\section*{The Collins--Kimball rate coefficient: a wrong attempt and its repair}

\subsection*{Premises}

An excited fluorophore sits at the origin. Quenchers of bulk number density $n$ diffuse independently and free of forces, with relative diffusion coefficient $D$, outside a reactive sphere of radius $R$. Their density divided by $n$ is $p(r,t)$, uniform at the moment of excitation:
\begin{equation}\label{eq:diff}
\frac{\partial p}{\partial t}=\frac{D}{r}\frac{\partial^2(rp)}{\partial r^2},\qquad p(r,0)=1,\qquad p(\infty,t)=1 .
\end{equation}
The sphere reacts with $\kappa\,n\,p(R,t)$ quenchers per unit area and time, so $\kappa$ is a surface velocity. The intrinsic and diffusion-limited coefficients, both volumes per time, are defined as
\begin{equation}\label{eq:defs}
k_a=4\pi R^2\kappa,\qquad k_D=4\pi RD .
\end{equation}
The rate coefficient is the total inward current divided by $n$,
\begin{equation}\label{eq:k}
k(t)=4\pi R^2D\left.\frac{\partial p}{\partial r}\right|_{R},
\end{equation}
and $k(0)$ means its limit as $t\to0^+$. We abbreviate $f(x)=e^{x^2}\operatorname{erfc}(x)$, for which $f(0)=1$ and $f(x)\sim1/(\sqrt{\pi}\,x)$ as $x\to\infty$.

\subsection*{The wrong attempt}

\textbf{The result of this attempt is wrong.} One of its four numbered lines introduces the error; look for it as you read.

Equate the diffusive flux at the sphere to the reactivity times the local density:
\begin{equation}\label{eq:w1}
D\left.\frac{\partial p}{\partial r}\right|_{R}=k_a\,p(R,t).\tag{W1}
\end{equation}
With $\tilde p=\int_0^\infty e^{-st}p\,dt$, Eq.~\eqref{eq:diff} becomes $s\tilde p-1=(D/r)\,\partial^2(r\tilde p)/\partial r^2$. The solution that tends to $1/s$ far away is
\begin{equation}\label{eq:w2}
\tilde p=\frac1s-A\,\frac{R}{r}\,e^{-q(r-R)},\qquad q=\sqrt{s/D}.\tag{W2}
\end{equation}
Fixing $A$ by the boundary condition and using Eq.~\eqref{eq:k} gives
\begin{equation}\label{eq:w3}
\tilde k_{\mathrm w}=\frac{k_D\,b\,(1+qR)}{s\,(1+b+qR)},\qquad b=\frac{k_aR}{D}.\tag{W3}
\end{equation}
Inversion, by the steps written out in the mended derivation, yields the wrong answer
\begin{equation}\label{eq:w4}
k_{\mathrm w}(t)=\frac{k_D\,b}{1+b}\left[1+b\,f\!\left((1+b)\frac{\sqrt{Dt}}{R}\right)\right].\tag{W4}
\end{equation}

\subsection*{The symptom}

\begin{quote}
\emph{Stop and predict.} Which limit can expose the error: infinite reactivity, or $t\to0$?
\end{quote}

For $b\to\infty$ at fixed $t>0$, the large-$x$ form of $f$ turns Eq.~\eqref{eq:w4} into Smoluchowski's coefficient for an absorbing sphere,
\begin{equation}\label{eq:smol}
k_{\mathrm S}(t)=4\pi RD\left[1+\frac{R}{\sqrt{\pi Dt}}\right].
\end{equation}
The reactivity has dropped out, so this limit cannot reveal a wrong reactivity.

At $t=0$ the density at the sphere is still $n$. The premises then require $k(0)=4\pi R^2\kappa=k_a$. The attempt gives instead
\begin{equation}
k_{\mathrm w}(0)=k_D\,b=4\pi R^2k_a ,
\end{equation}
which has the dimension of length to the fifth power per time. The same defect appears in $1+b$, where the area $b$ is added to a pure number.

\subsection*{The faulty line}

\begin{quote}
\emph{Stop and predict.} The surplus factor is the area of the sphere. In which line did it enter?
\end{quote}

It entered in Eq.~\eqref{eq:w1}. The left side is a current per unit area, whereas $k_a\,p$ is the current through the whole sphere. Equation~\eqref{eq:k} then multiplies by the area a second time. The radiation boundary condition has two equivalent correct forms:
\begin{equation}\label{eq:bc}
D\left.\frac{\partial p}{\partial r}\right|_{R}=\kappa\,p(R,t)
\quad\Longleftrightarrow\quad
4\pi R^2D\left.\frac{\partial p}{\partial r}\right|_{R}=k_a\,p(R,t).
\end{equation}
The attempt joined the left side of the first to the right side of the second.

\subsection*{The mended derivation}

\begin{quote}
\emph{Stop and predict.} Which pure number takes the place of $b$?
\end{quote}

Equation~\eqref{eq:bc} reads $R\,\partial p/\partial r=\beta p$ at $r=R$, with
\begin{equation}
\beta=\frac{\kappa R}{D}=\frac{k_a}{k_D}.
\end{equation}
Equation~\eqref{eq:w2} stands, because it did not use the condition at the sphere. At $r=R$ it gives $\tilde p=1/s-A$ and $R\,\partial\tilde p/\partial r=A(1+qR)$. Hence
\begin{equation}
A=\frac{\beta}{s(1+\beta+qR)},\qquad
\tilde k=k_DA(1+qR)=\frac{k_D\,\beta\,(1+qR)}{s(1+\beta+qR)} .
\end{equation}
With $h=(1+\beta)\sqrt D/R$, partial fractions give
\begin{equation}
\tilde k=\frac{k_D\,\beta}{1+\beta}\left[\frac1s+\frac{\beta}{\sqrt s\,(\sqrt s+h)}\right].
\end{equation}
The Laplace transform of $f(h\sqrt t)$ is $1/[\sqrt s(\sqrt s+h)]$. Inverting term by term gives the Collins--Kimball coefficient
\begin{equation}\label{eq:ck}
k(t)=\frac{k_ak_D}{k_a+k_D}\left[1+\frac{k_a}{k_D}\,e^{x^2}\operatorname{erfc}(x)\right],\qquad
x=\left(1+\frac{k_a}{k_D}\right)\frac{\sqrt{Dt}}{R}.
\end{equation}

\begin{quote}
\emph{Stop and predict.} What does Eq.~\eqref{eq:ck} give at $t=0$, and which radius governs it at long times?
\end{quote}

At $t=0$ the bracket equals $(k_a+k_D)/k_D$, so $k(0)=k_a$, finite and as required. For $x\gg1$ the large-$x$ form of $f$ gives
\begin{equation}
k(t)\simeq4\pi R_{\mathrm{eff}}D\left[1+\frac{R_{\mathrm{eff}}}{\sqrt{\pi Dt}}\right],\qquad
R_{\mathrm{eff}}=\frac{R\,k_a}{k_a+k_D}.
\end{equation}
This is Eq.~\eqref{eq:smol} with $R_{\mathrm{eff}}$ in place of $R$. The plateau is $k_\infty=4\pi R_{\mathrm{eff}}D$.

With unquenched lifetime $\tau_0$, the excited population obeys $\dot N=-[1/\tau_0+nk(t)]N$, so the fluorescence decays as $\exp[-t/\tau_0-Q(t)]$. Since $f'(x)=2xf(x)-2/\sqrt\pi$, the quenching exponent is
\begin{equation}\label{eq:Q}
Q(t)=n\int_0^t k\,dt'=nk_\infty\left\{t+\frac{\beta}{h^2}\left[f(x)-1+\frac{2x}{\sqrt\pi}\right]\right\}.
\end{equation}

\subsection*{The size of the error}

Take a model for rhodamine B quenched by ferrocyanide in water; its parameters are assumed, and the results are the model's. Assume charge numbers $z_1=+1$ and $z_2=-4$, contact distance $a=0.8$~nm, relative permittivity $\varepsilon_r=80$ and $D=1$~nm$^2$/ns. The temperature is $T=300$~K and the quencher concentration is $c=10$~mol/m$^3$, so $n=N_Ac$. Let the quencher and its monovalent counterions set the ionic strength, $I=c(z_2^2+|z_2|)/2$.

Assume the Debye--H\"uckel pair energy, in units of $k_BT$,
\begin{equation}
u(r)=\frac{z_1z_2\,l_B\,e^{-(r-a)/\lambda}}{r\,(1+a/\lambda)},\qquad
l_B=\frac{e^2}{4\pi\varepsilon_0\varepsilon_rk_BT},\qquad
\lambda=\frac{1}{\sqrt{8\pi l_BN_AI}} .
\end{equation}
Here $l_B=0.696$~nm, $\lambda=0.974$~nm and $u(a)=-1.91$. In this potential the steady inward current divided by $n$, $J=4\pi r^2De^{-u}\,d(e^up)/dr$, is independent of $r$. Integrating from $p(a)=0$ to $p(\infty)=1$ gives $J=4\pi RD$ with the Debye-screened effective radius
\begin{equation}
R=\left[\int_a^\infty\frac{e^{u(r)}}{r^2}\,dr\right]^{-1}=1.26\ \text{nm}.
\end{equation}
As a further premise, replace the charged pair by a force-free sphere of this radius, with an assumed surface velocity $\kappa=0.5$~nm/ns. Then $k_a=10.0$~nm$^3$/ns, $k_D=15.9$~nm$^3$/ns, $\beta=0.631$ and $R_{\mathrm{eff}}=0.488$~nm.

\begin{quote}
\emph{Stop and predict.} Does the error of Eq.~\eqref{eq:w4} depend on the unit of length in which the numbers are inserted?
\end{quote}

It does. With length unit $\ell$, the area $b$ enters as the number $b/\ell^2=g\beta$, where $g=4\pi R^2/\ell^2$. The attempt therefore solves the problem for the surface velocity $g\kappa$, and
\begin{equation}\label{eq:err}
\frac{k_{\mathrm w}(0)}{k(0)}=g,\qquad
\frac{k_{\mathrm w}(\infty)}{k_\infty}=\frac{g(1+\beta)}{1+g\beta}.
\end{equation}
Working in nanometres gives $g=20.0$ and these values:

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (ns) & $k$ (nm$^3$/ns) & wrong $k_{\mathrm w}$ (nm$^3$/ns) & $k_{\mathrm w}/k$\\
\hline
$0$ & $10.0$ & $200$ & $20.0$\\
$0.01$ & $9.50$ & $90.1$ & $9.49$\\
$0.1$ & $8.71$ & $44.2$ & $5.07$\\
$1$ & $7.52$ & $24.3$ & $3.24$\\
$\infty$ & $6.13$ & $14.7$ & $2.40$\\
\hline
\end{tabular}
\end{center}

The wrong plateau is $93$\% of the diffusion limit $k_D$, against the correct $39$\%. At $t=1$~ns, Eq.~\eqref{eq:Q} gives $Q=0.0483$, whereas replacing $\beta$ by $g\beta$ throughout gives $0.196$, too large by a factor of $4.06$.

Both ratios in Eq.~\eqref{eq:err} exceed one for $g>1$ and fall below one for $g<1$. Working in metres thus reverses the direction of the error: the wrong plateau becomes $3.3 \times 10^{-17}$ times the correct one. Equation~\eqref{eq:ck} gives the same physical rate in either unit, because $k_a/k_D$ and $x$ are pure numbers.

The rate coefficient of the model, with $\beta=0.631$, is plotted against time on logarithmic axes, once from Eq.~\eqref{eq:ck} and once from the wrong Eq.~\eqref{eq:w4} evaluated in nanometres. The correct curve falls gently from $k_a$ toward $k_\infty$, whereas the wrong one starts $g=20.0$ times higher and sinks toward a plateau just below the diffusion limit $k_D$. The error is largest at early times, but a factor of $2.40$ remains however long one waits.

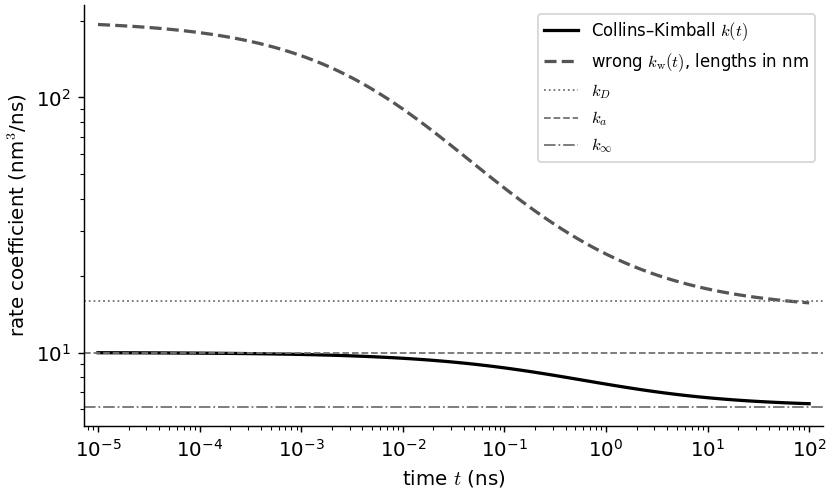

